# Dissociative excitation and the false floor in oxygen actinometry

## Problem

I want the density of oxygen atoms in a resist-ashing discharge fed with O₂ and a small admixture of argon. My observable is the ratio $S=I_{\rm O}/I_{\rm Ar}$ of the photon count rate in the O 777.4 nm line to that in one argon line. Simple actinometry converts $S$ into an atom density by attributing every oxygen photon to the excitation of a ground-state atom. In my model the same upper level O\* is also filled by dissociative excitation of the molecule.

**Given.** The pressure is $p$ = 10 Pa, the gas temperature is $T_g$ = 400 K, and the feed contains $a$ = 0.05 argon atoms per oxygen molecule. Three settings of the source give the illustrative readings $S_1$ = 0.55, $S_2$ = 1.0 and $S_3$ = 5.0.

**Assumed.** The electrons are Maxwellian, with $\theta=k_BT_e$ = 3 eV at all three settings. The calibration factor, which is the product of detection efficiency and branching ratio for the oxygen line divided by the same product for the argon line, is $G$ = 0.8. Each excitation channel $j$ has a model cross section that vanishes below a threshold $\varepsilon_j$ and equals

$$\sigma_j(\varepsilon)=\hat\sigma_j\left(1-\frac{\varepsilon_j}{\varepsilon}\right)$$

at electron energies $\varepsilon\ge\varepsilon_j$. The parameters in the table are assumed round values, so every numerical result below belongs to this model.

| Channel $j$ | Process | $\hat\sigma_j$ (cm²) | $\varepsilon_j$ (eV) |
|---|---|---|---|
| d, direct | e + O → e + O\* | 4 × 10⁻¹⁸ | 11 |
| m, molecular | e + O₂ → e + O\* + O | 10⁻¹⁸ | 17 |
| A, argon | e + Ar → e + Ar\* | 10⁻¹⁷ | 13 |

I work under four premises.

1. The plasma is uniform, steady and optically thin. The gas is an ideal mixture of ground-state O, O₂ and Ar; I leave excited and charged particles out of the pressure and of the balance of nuclei.
2. Each line has a single upper level, filled by the channels in the table and emptied by spontaneous emission. The model has no cascades, no excitation from metastable levels and no collisional quenching. Each signal is integrated over the whole line profile, and an oxygen photon is detected with the same efficiency whichever channel produced it.
3. All three species are pumped out with the same frequency, and the walls return all the oxygen they receive, as atoms or as molecules.
4. The resist is a test surface that leaves the gas composition unchanged. It is removed at a rate proportional to the atom density, with the same constant at all three settings.

**Questions.**

(a) What density does simple actinometry return, and what is its fractional error?

(b) What are the three rate coefficients?

(c) What false floor appears as the dissociation goes to zero, and what are the true atom densities for the three readings?

(d) What dissociation keeps the fractional error at or below 0.1, and how does the bias distort the predicted gain in ashing rate from setting 1 to setting 3?

(e) How sensitive is the corrected result to the reading and to the electron temperature?

## Solution

### (a) The apparent density

I write $n_{\rm O}$, $n_{\rm O_2}$, $n_{\rm Ar}$ and $n_e$ for the densities and $k_d$, $k_m$, $k_A$ for the rate coefficients. One event in the molecular channel makes one excited atom, so $k_m$ enters without a factor of 2. If $\Gamma$ is the total radiative decay rate of the upper oxygen level and $n^*$ is its density, the steady balance is

$$\Gamma n^*=n_e\left(k_d\,n_{\rm O}+k_m\,n_{\rm O_2}\right).$$

Both sides have the unit cm⁻³ s⁻¹ when densities are in cm⁻³ and rate coefficients in cm³/s. A fraction $b_{\rm O}$ of the decays falls in the observed line, and a fraction $\eta_{\rm O}$ of those photons from the viewed volume $V$ is counted. The same reasoning applies to argon, which gives

$$I_{\rm O}=\eta_{\rm O}b_{\rm O}V n_e\left(k_d n_{\rm O}+k_m n_{\rm O_2}\right),\qquad I_{\rm Ar}=\eta_{\rm Ar}b_{\rm Ar}V n_e\,k_A n_{\rm Ar}.$$

The electron density and the volume cancel in the ratio. With $G=\eta_{\rm O}b_{\rm O}/(\eta_{\rm Ar}b_{\rm Ar})$,

$$S=G\,\frac{k_d n_{\rm O}+k_m n_{\rm O_2}}{k_A n_{\rm Ar}}.\tag{1}$$

Simple actinometry sets $k_m=0$ in (1) and solves for the atom density. I define the apparent density in this way, with the true argon density inserted, so that the molecular channel is the sole source of error:

$$n_{\rm app}\equiv\frac{k_A}{G\,k_d}\,S\,n_{\rm Ar}.\tag{2}$$

Substituting the full signal (1) into (2), I obtain

$$n_{\rm app}=n_{\rm O}+r\,n_{\rm O_2},\qquad r\equiv\frac{k_m}{k_d}.\tag{3}$$

The fractional error, taken relative to the true density, is

$$\delta\equiv\frac{n_{\rm app}-n_{\rm O}}{n_{\rm O}}=\frac{k_m\,n_{\rm O_2}}{k_d\,n_{\rm O}}.\tag{4}$$

The error is positive whenever molecules are present. It equals the ratio of molecular to direct oxygen light, so the molecular share of the line is $\delta/(1+\delta)$. Since (4) contains neither $G$ nor $k_A$, a better calibration or another reference line leaves it unchanged.

### (b) Rate coefficients

The normalised Maxwellian energy distribution is $f(\varepsilon)=2\pi^{-1/2}\theta^{-3/2}\varepsilon^{1/2}e^{-\varepsilon/\theta}$. I take the heavy particles to be at rest, so the collision speed is $\sqrt{2\varepsilon/m_e}$. With $x=\varepsilon/\theta$ and $x_j=\varepsilon_j/\theta$,

$$k_j=\int_{\varepsilon_j}^{\infty}\sigma_j(\varepsilon)\sqrt{\frac{2\varepsilon}{m_e}}\,f(\varepsilon)\,d\varepsilon=\hat\sigma_j\,\bar v\int_{x_j}^{\infty}(x-x_j)\,e^{-x}dx=\hat\sigma_j\,\bar v\,e^{-\varepsilon_j/\theta},\tag{5}$$

where $\bar v=\sqrt{8\theta/(\pi m_e)}$ is the mean electron speed. With $\theta$ = 4.81 × 10⁻¹⁹ J and $m_e$ = 9.11 × 10⁻³¹ kg, I get $\bar v$ = 1.16 × 10⁸ cm/s. A cross section in cm² times this speed gives a coefficient in cm³/s:

- $k_d$ = 1.19 × 10⁻¹¹ cm³/s,
- $k_m$ = 4.01 × 10⁻¹³ cm³/s,
- $k_A$ = 1.52 × 10⁻¹¹ cm³/s.

The mean speed cancels in the dimensionless ratio

$$r=\frac{\hat\sigma_m}{\hat\sigma_d}\exp\left(-\frac{\varepsilon_m-\varepsilon_d}{\theta}\right),\tag{6}$$

which comes to $r$ = 0.0338. This satisfies $r<1$, a condition I use below.

### (c) The floor and the correction

Equation (3) contains two unknown densities, so I need a relation between them. I count oxygen nuclei in pairs and define the degree of dissociation $D$ by

$$n_0=n_{\rm O_2}+\tfrac12 n_{\rm O},\qquad n_{\rm O}=2Dn_0,\qquad n_{\rm O_2}=(1-D)\,n_0.$$

Dissociation and wall recombination conserve $n_0$. By premise 3, with pumping frequency $\nu$, the O₂ feed per unit volume equals $\nu n_0$ and the argon feed per unit volume equals $\nu n_{\rm Ar}$. Their ratio gives $n_{\rm Ar}=a\,n_0$ at any $D$. The ideal-gas law fixes the sum of the three densities:

$$N=\frac{p}{k_BT_g}=n_{\rm O}+n_{\rm O_2}+n_{\rm Ar}=(1+a+D)\,n_0.\tag{7}$$

Here $N$ = 10 Pa / (1.38 × 10⁻²³ J/K × 400 K) = 1.81 × 10²¹ m⁻³, or 1.81 × 10¹⁵ cm⁻³.

The apparent degree of dissociation is $D_{\rm app}=n_{\rm app}/(2n_0)$. By (2) it follows from the reading without knowledge of $n_0$:

$$D_{\rm app}=\frac{S}{S_{\rm full}},\qquad S_{\rm full}=\frac{2G\,k_d}{a\,k_A}.\tag{8}$$

The constant $S_{\rm full}$ = 24.9 is the reading that (1) gives for a fully dissociated gas. Dividing (3) by $2n_0$ and rewriting (4) in terms of $D$, I find

$$D_{\rm app}=D+\frac r2\,(1-D),\qquad \delta=\frac{r\,(1-D)}{2D}.\tag{9}$$

Thus $D_{\rm app}$ is a straight line in $D$ with the positive slope $1-r/2$ and the intercept $r/2$. As $D\to0$ the fractional error diverges as $r/(2D)$, while the apparent quantities tend to

$$D_{\rm floor}=\frac r2,\qquad S_{\rm floor}=\frac{G\,k_m}{a\,k_A},\qquad n_{\rm floor}=\frac{rN}{1+a}.\tag{10}$$

To see that $n_{\rm floor}$ is a lower bound at fixed $N$ and $\theta$, I combine (3) and (7) and differentiate:

$$n_{\rm app}=N\,\frac{r+(2-r)D}{1+a+D},\qquad \frac{dn_{\rm app}}{dD}=N\,\frac{2(1-r)+a(2-r)}{(1+a+D)^2}.$$

The derivative is positive for $r<1$, so the minimum lies at $D=0$. A gas with no ground-state atoms therefore gives the reading $S_{\rm floor}$ = 0.422. Simple actinometry reports this as a dissociation of 1.69 % and an atom density of 5.83 × 10¹³ cm⁻³.

Solving the first relation in (9) for $D$ removes the bias:

$$D=\frac{D_{\rm app}-r/2}{1-r/2}=\frac{S-S_{\rm floor}}{S_{\rm full}-S_{\rm floor}}.\tag{11}$$

This yields $0\le D\le1$ for readings between $S_{\rm floor}$ and $S_{\rm full}$, and all three readings lie in that interval.

For setting 1, equation (8) gives $D_{\rm app}$ = 2.21 %, and (11) gives $D$ = 0.523 %. From (7), $n_0$ = 1.72 × 10¹⁵ cm⁻³, so that $n_{\rm O_2}$ = 1.71 × 10¹⁵ cm⁻³ and $n_{\rm Ar}$ = 8.58 × 10¹³ cm⁻³. The true atom density is $2Dn_0$ = 1.80 × 10¹³ cm⁻³. The molecules add a spurious $r\,n_{\rm O_2}$ = 5.78 × 10¹³ cm⁻³, and the sum agrees with the value 7.57 × 10¹³ cm⁻³ obtained directly from (2). The same steps for the other settings complete the table.

| Quantity | Setting 1 | Setting 2 | Setting 3 |
|---|---|---|---|
| $S$ | 0.55 | 1.0 | 5.0 |
| $D_{\rm app}$ (%) | 2.21 | 4.01 | 20.1 |
| $D$ (%) | 0.523 | 2.36 | 18.7 |
| $n_{\rm app}$ (cm⁻³) | 7.57 × 10¹³ | 1.35 × 10¹⁴ | 5.87 × 10¹⁴ |
| $n_{\rm O}$ (cm⁻³) | 1.80 × 10¹³ | 7.96 × 10¹³ | 5.47 × 10¹⁴ |
| $\delta$ | 3.22 | 0.700 | 0.0736 |
| Molecular share of the line (%) | 76.3 | 41.2 | 6.86 |

At setting 1 more than half of the oxygen light comes from molecules. Each molecule is less effective than an atom by the factor $r$, but the molecules outnumber the atoms by a factor of 95.1.

### (d) Tolerance and ashing rate

By (9), $\delta$ falls monotonically as $D$ rises. The requirement $\delta\le\delta_{\max}$ reads $r(1-D)\le2D\,\delta_{\max}$, or

$$D\ge\frac{r}{r+2\delta_{\max}}.\tag{12}$$

For $\delta_{\max}$ = 0.1 I need a dissociation of at least 14.5 %. Because $D_{\rm app}=(1+\delta)D$, the corresponding reading is at least 3.97. Setting 3 meets this requirement, and settings 1 and 2 do not. Putting $\delta_{\max}=1$ in (12) locates the point at which the two channels contribute equally, $D$ = 1.66 %.

Compared with the true dissociation $D$, the apparent value $D_{\rm app}$ from (9) is nearly correct in a strongly dissociated gas but levels off at the false floor of 1.69 % as $D$ falls. I plot both at $\theta$ = 3 eV, where $r$ = 0.0338, on logarithmic axes, so that the vertical gap between the curves measures the factor $1+\delta$. Setting 1 sits just above the floor, and only setting 3 lies to the right of the line at $D$ = 14.5 %, where the error has dropped to $\delta_{\max}$ = 0.1.

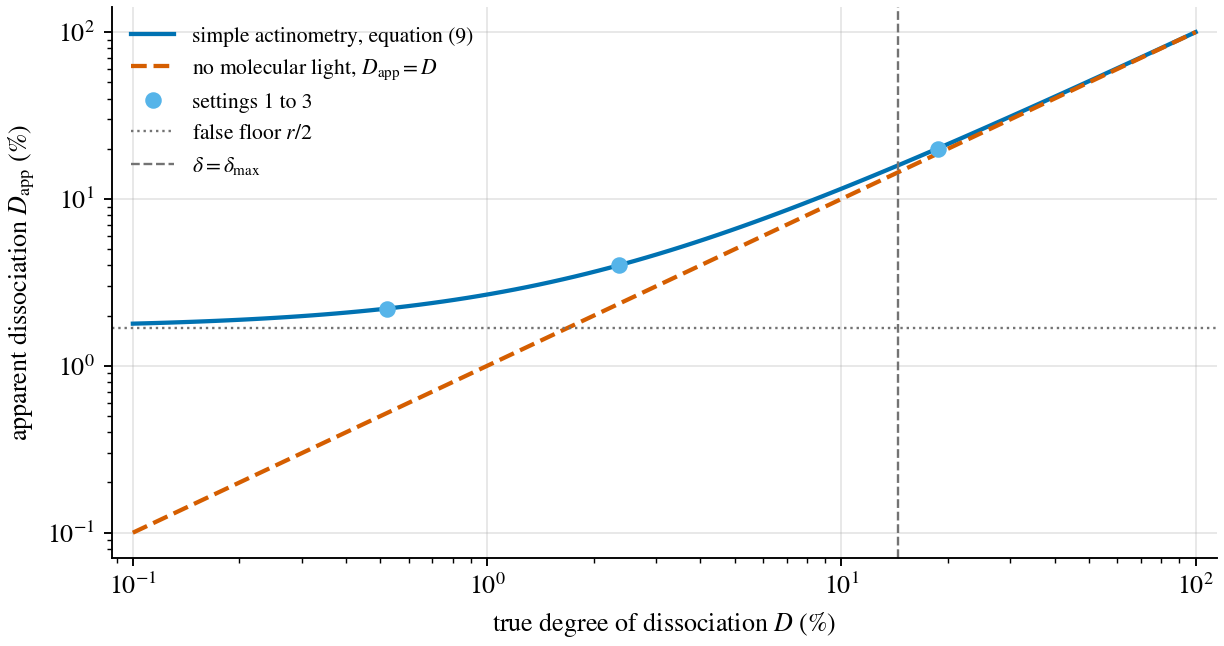

By premise 4, the ratio of ashing rates at two settings equals the ratio of their true atom densities. Since $n_{\rm app}=(1+\delta)\,n_{\rm O}$, the ratio predicted by simple actinometry is

$$\frac{n_{{\rm app},3}}{n_{{\rm app},1}}=\frac{1+\delta_3}{1+\delta_1}\,\frac{n_{{\rm O},3}}{n_{{\rm O},1}}.\tag{13}$$

The prefactor is 0.255, which is less than one because the error is larger at the lower dissociation. In the model the ashing rate rises by a factor of 30.5 from setting 1 to setting 3, whereas the uncorrected densities predict a factor of 7.76.

### (e) Sensitivity of the corrected value

I differentiate the first form of (11) with respect to each of its two arguments. Using $D_{\rm app}=(1+\delta)D$ and $1-D_{\rm app}=(1-D)(1-r/2)$, I get

$$\left.\frac{\partial\ln D}{\partial\ln D_{\rm app}}\right|_r=\frac{1+\delta}{1-r/2},\qquad \left.\frac{\partial\ln D}{\partial\ln r}\right|_{D_{\rm app}}=-\frac{\delta}{1-r/2}.\tag{14}$$

At fixed $\theta$, $D_{\rm app}$ is proportional to $S/G$. To first order, a relative error in the reading or in the calibration is therefore magnified in $D$ by a factor of 4.29 at setting 1, 1.73 at setting 2 and 1.09 at setting 3. Both derivatives in (14) diverge as the reading approaches the floor.

The electron temperature enters through both arguments. At fixed $S$, equations (5) and (8) give $d\ln D_{\rm app}/d\ln\theta=(\varepsilon_A-\varepsilon_d)/\theta$, and (6) gives $d\ln r/d\ln\theta=(\varepsilon_m-\varepsilon_d)/\theta$. The chain rule with (14) then yields

$$\frac{d\ln D}{d\ln\theta}=\frac{(\varepsilon_A-\varepsilon_d)-\delta\,(\varepsilon_m-\varepsilon_A)}{\theta\,(1-r/2)}.\tag{15}$$

Numerator and denominator are both energies, so the result is a pure number. It equals −3.68 at setting 1, −0.271 at setting 2 and 0.578 at setting 3. The sign changes at $\delta=(\varepsilon_A-\varepsilon_d)/(\varepsilon_m-\varepsilon_A)$ = 0.500, which lies between the errors of settings 2 and 3.

For a finite change I repeat the inversion of the same readings at two further assumed temperatures, 2.5 eV and 3.5 eV.

| $\theta$ (eV) | $r$ | $S_{\rm floor}$ | $D$, setting 1 (%) | $D$, setting 3 (%) |
|---|---|---|---|---|
| 2.5 | 0.0227 | 0.323 | 0.806 | 16.6 |
| 3 | 0.0338 | 0.422 | 0.523 | 18.7 |
| 3.5 | 0.0450 | 0.510 | 0.179 | 20.3 |

Across this interval the dissociation inferred for setting 1 falls by a factor of 4.49, while that for setting 3 rises by a factor of 1.22.

The floor itself rises with temperature, because $\varepsilon_m>\varepsilon_A$ and, by (5) and (10),

$$S_{\rm floor}=\frac{G\,\hat\sigma_m}{a\,\hat\sigma_A}\exp\left(-\frac{\varepsilon_m-\varepsilon_A}{\theta}\right).$$

Setting this equal to $S_1$, I find the temperature at which the floor reaches the first reading:

$$\theta^*=\frac{\varepsilon_m-\varepsilon_A}{\ln\left[G\,\hat\sigma_m/(a\,\hat\sigma_A S_1)\right]}.\tag{16}$$

The value is $\theta^*$ = 3.75 eV, which is 25 % above the assumed temperature. At $\theta^*$ the molecules account for the whole of reading 1, and above it (11) has no solution with $D\ge0$. Within premises 1 to 3 and the assumed cross sections and calibration, reading 1 therefore establishes the presence of ground-state oxygen atoms provided I know independently that $\theta<\theta^*$.